# Which diffusion coefficient describes an electron–hole plasma in an undoped layer?

**Question**

I am modelling an undoped GaAs layer between a $p^+$ and an $n^+$ contact, with an assumed mobility ratio $\mu_n/\mu_p$ of 20. Under forward bias both carriers flood the layer and $n\approx p$. Gauss's law then tempts me to set $\partial E/\partial x=0$. If I drop the drift term from the hole equation, I am left with $D_p$. If I drop it from the electron equation, I am left with $D_n$. Both cannot be right for the same profile. What is the correct single equation, what does it become at high injection, and how much space charge does it ignore?

**Answer**

Use neutrality to equate the carrier gradients, but eliminate $\partial E/\partial x$ algebraically instead of setting it to zero. The result is one equation with an ambipolar diffusion coefficient $D_a$ and an ambipolar mobility $\mu_a$.

## Premises and conventions

Transport is along $x$, $q>0$ is the elementary charge, $J$ is electric current density, and a prime means $\partial/\partial x$. I assume:

1. Drift–diffusion transport at uniform temperature, with constant mobilities.
2. Boltzmann statistics, so that $D_{n,p}=\mu_{n,p}V_T$ with $V_T=k_BT/q$.
3. Uniform, fully ionised net doping $N=N_D-N_A$, and no appreciable trapped charge.
4. The same net recombination rate $U$ for both carriers, and no external generation.
5. Quasi-neutrality, $n-p=N$.

The currents are

$$J_n=q\mu_n nE+qD_n n',\qquad J_p=q\mu_p pE-qD_p p',$$

and the continuity equations are

$$\frac{\partial n}{\partial t}=\frac{J_n'}{q}-U,\qquad \frac{\partial p}{\partial t}=-\frac{J_p'}{q}-U.$$

## Eliminating the field gradient

Since $N$ is constant in space and time, premise 5 gives $n'=p'$, $n''=p''$ and $\partial n/\partial t=\partial p/\partial t$. Inserting the currents gives two equations for the same quantity:

$$\frac{\partial p}{\partial t}=D_n p''+\mu_n E p'+\mu_n nE'-U,$$

$$\frac{\partial p}{\partial t}=D_p p''-\mu_p E p'-\mu_p pE'-U.$$

Multiply the first by $\mu_p p$, the second by $\mu_n n$, and add. The terms in $E'$ cancel:

$$(n\mu_n+p\mu_p)\left(\frac{\partial p}{\partial t}+U\right)=(p\mu_pD_n+n\mu_nD_p)\,p''-(n-p)\mu_n\mu_pE\,p'.$$

Divide by $n\mu_n+p\mu_p$ and use the Einstein relation in the diffusion term:

$$\boxed{\frac{\partial p}{\partial t}=D_a p''-\mu_aE\,p'-U}$$

$$D_a=\frac{(n+p)D_nD_p}{nD_n+pD_p},\qquad \mu_a=\frac{(n-p)\mu_n\mu_p}{n\mu_n+p\mu_p}.$$

The field is not a free input. Adding the currents gives

$$J=J_n+J_p=q(n\mu_n+p\mu_p)E+q(D_n-D_p)p',$$

and subtracting the continuity equations gives $J'=0$. The uniform total current therefore fixes $E$.

As a check, let $p\to0$ in $n$-type material, so that $n\to N$. Then $D_a\to D_p$ and $\mu_a\to\mu_p$: the equation becomes that of minority holes.

## The high-injection limit

For $p\gg|N|$, or for any $p$ when $N=0$, set $n=p$:

$$D_a=\frac{2D_nD_p}{D_n+D_p},\qquad \mu_a=0.$$

The vanishing of $\mu_a$ does not mean that drift has vanished. Subtract the hole equation from the electron equation at $n=p$:

$$0=(D_n-D_p)p''+(\mu_n+\mu_p)(pE)'.$$

Thus $(pE)'$ is proportional to $p''$. With

$$b=\frac{\mu_n}{\mu_p},\qquad B=\frac{b-1}{b+1},$$

the hole drift term is $-\mu_p(pE)'=BD_pp''$. It adds to hole diffusion, while the corresponding electron term, $\mu_n(pE)'=-BD_np''$, reduces electron diffusion. Hence

$$D_a=(1+B)D_p=(1-B)D_n.$$

This resolves your contradiction: each of your two equations lost a drift term proportional to $p''$.

For recombination through one trap level with stationary occupancy, the Shockley–Read–Hall rate is

$$U=\frac{np-n_i^2}{\tau_p(n+n_1)+\tau_n(p+p_1)}.$$

Here $n_i$ is the intrinsic density, and $n_1,p_1$ are the carrier densities when the Fermi level lies at the trap level. With $n=p\gg n_i,n_1,p_1$,

$$U=\frac{p}{\tau_a},\qquad \tau_a=\tau_n+\tau_p.$$

The high-injection equation is therefore

$$\boxed{\frac{\partial p}{\partial t}=\frac{2D_nD_p}{D_n+D_p}\,p''-\frac{p}{\tau_n+\tau_p}}$$

Its steady-state decay length is $L_a=\sqrt{D_a\tau_a}$.

## Steady profile in your layer

Take $N=0$, with the $p^+$ contact at $x=-d$, the $n^+$ contact at $x=d$, and $J>0$. Let the contacts be ideal: $J_n(-d)=0$ and $J_p(d)=0$.

At $x=-d$, zero electron current requires $E=-V_Tp'/p$. The hole current is then $J=-2qD_pp'$. At $x=d$, zero hole current requires $E=V_Tp'/p$, which gives $J=2qD_np'$. So

$$p'(-d)=-\frac{J}{2qD_p},\qquad p'(d)=\frac{J}{2qD_n}.$$

Define $\xi=x/L_a$, $\delta=d/L_a$ and $p=Pf(\xi)$, with

$$P=\frac{J\tau_a}{2qL_a}=\frac{JL_a}{2qD_a}.$$

Writing $f_\xi=df/d\xi$, the problem becomes $f_{\xi\xi}=f$ with $f_\xi(-\delta)=-(1+B)$ and $f_\xi(\delta)=1-B$. Put $f=a\cosh\xi+c\sinh\xi$. The difference of the two conditions gives $a\sinh\delta=1$, and their sum gives $c\cosh\delta=-B$. Therefore

$$f(\xi)=\frac{\cosh\xi}{\sinh\delta}-B\,\frac{\sinh\xi}{\cosh\delta}.$$

The minimum lies where $f_\xi=0$, that is, at $\tanh\xi_m=B\tanh\delta$. For $b>1$ it is displaced towards the $n^+$ contact.

## How much space charge was ignored?

Now use Gauss's law to find the charge that this neutral solution requires. From the total current at $n=p$,

$$E=\frac{J}{q(\mu_n+\mu_p)p}-V_TB\frac{p'}{p}
=\frac{V_T}{L_a}\,\frac{(1-B^2)-Bf_\xi}{f}.$$

The last form uses the definition of $P$ and $4\mu_n\mu_p/(\mu_n+\mu_p)^2=1-B^2$. With permittivity $\varepsilon$, Gauss's law reads $p-n=\varepsilon E'/q$. Differentiating and using $f_{\xi\xi}=f$,

$$\frac{p-n}{p}=\left(\frac{L_D}{L_a}\right)^2g,\qquad L_D^2=\frac{\varepsilon V_T}{qp},$$

$$g=-B\left(1-\frac{f_\xi^2}{f^2}\right)-(1-B^2)\frac{f_\xi}{f^2}.$$

The Debye length $L_D$ is evaluated at the injected density $p$, not at $n_i$.

The factor $g$ can be bounded. Direct substitution gives

$$f^2-f_\xi^2=C,\qquad C=\frac{1}{\sinh^2\delta}-\frac{B^2}{\cosh^2\delta}.$$

For $b\ge1$ we have $0\le B<1$, so $C>0$. It follows that $|f_\xi|/f<1$ and $f\ge\sqrt C$, with equality at the minimum. Hence

$$|g|<G,\qquad G=B+\frac{1-B^2}{\sqrt C}.$$

For fixed $b$ and $\delta$, the relative space charge is of order $(L_D/L_a)^2$. Differentiation with respect to $\xi$ introduces no further length, so the leading corrections from replacing $n$ by $p$ in the steady equations carry the same factor.

This also explains why $E'$ could not be dropped earlier. In Gauss's law it gives $\varepsilon E'/q=(L_D/L_a)^2g\,p$, which is small compared with $p$ when $L_D\ll L_a$. In the hole continuity equation it gives $\mu_ppE'=g\,D_pp''$, since $p''=p/L_a^2$: this is $g$ times the diffusion term, without the factor $(L_D/L_a)^2$.

## Numerical illustration: a GaAs i-layer

Let $T=$ 300 K, $d=$ 10 µm and $J=$ 50 A/cm². The static dielectric constant is 12.87 (compiled value at 300 K, Rakita 2019). The remaining parameters are assumed for the model: $\mu_n=$ 8000 cm²/(V s), $\mu_p=$ 400 cm²/(V s), $\tau_n=$ 20 ns, $\tau_p=$ 30 ns, and $n_1=p_1=n_i=$ 2 × 10⁶ cm⁻³.

| Quantity | Model value |
|---|---|
| $D_n$ | 207 cm²/s |
| $D_p$ | 10.3 cm²/s |
| $D_a$ | 19.7 cm²/s |
| $\tau_a$ | 50.0 ns |
| $L_a$ | 9.92 µm |
| $p(-d)$ | 1.57 × 10¹⁶ cm⁻³ |
| $p(d)$ | 4.84 × 10¹⁵ cm⁻³ |
| Minimum of $p$ | 4.78 × 10¹⁵ cm⁻³ at $x=$ 8.45 µm |

The ambipolar coefficient is 1.90 times $D_p$, but 0.0952 times $D_n$. The slower holes thus set its scale. The unequal mobilities also make the density at the $p^+$ edge 3.25 times that at the $n^+$ edge.

How do the unequal mobilities reshape the carrier profile? The plot shows $p(x)$ at $J=$ 50 A/cm² for the model layer with $\mu_n/\mu_p=$ 20, and for equal mobilities with the same $d$, $D_a$ and $\tau_a$. The equal-mobility profile is symmetric about $x=0$, whereas in the model layer the density is higher on the $p^+$ side and lower on the $n^+$ side, with its minimum close to the $n^+$ contact.

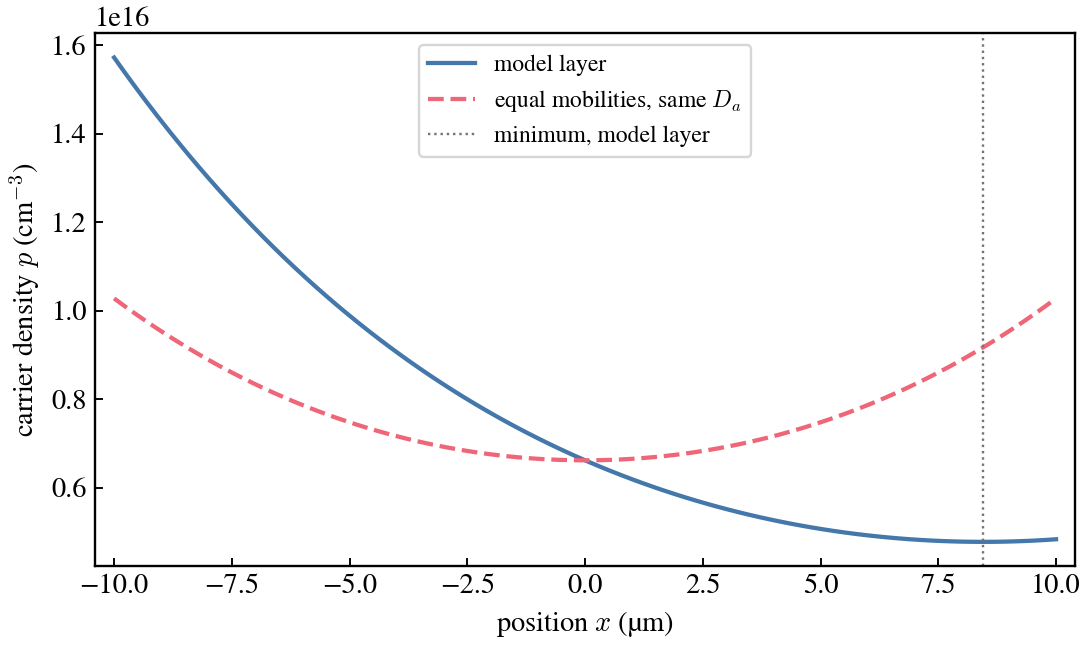

With the chosen trap level, the recombination rate at $n=p$ is $(p-n_i)/\tau_a$. Replacing it by $p/\tau_a$ makes a relative change of at most 4.2 × 10⁻¹⁰ in the numerator.

Finally, $L_D$ is largest at the density minimum, where it equals 62.0 nm. There $(L_D/L_a)^2=$ 3.90 × 10⁻⁵, and $G=$ 1.20. The relative space charge $|p-n|/p$ required by the neutral solution is therefore below 4.70 × 10⁻⁵ throughout this model layer.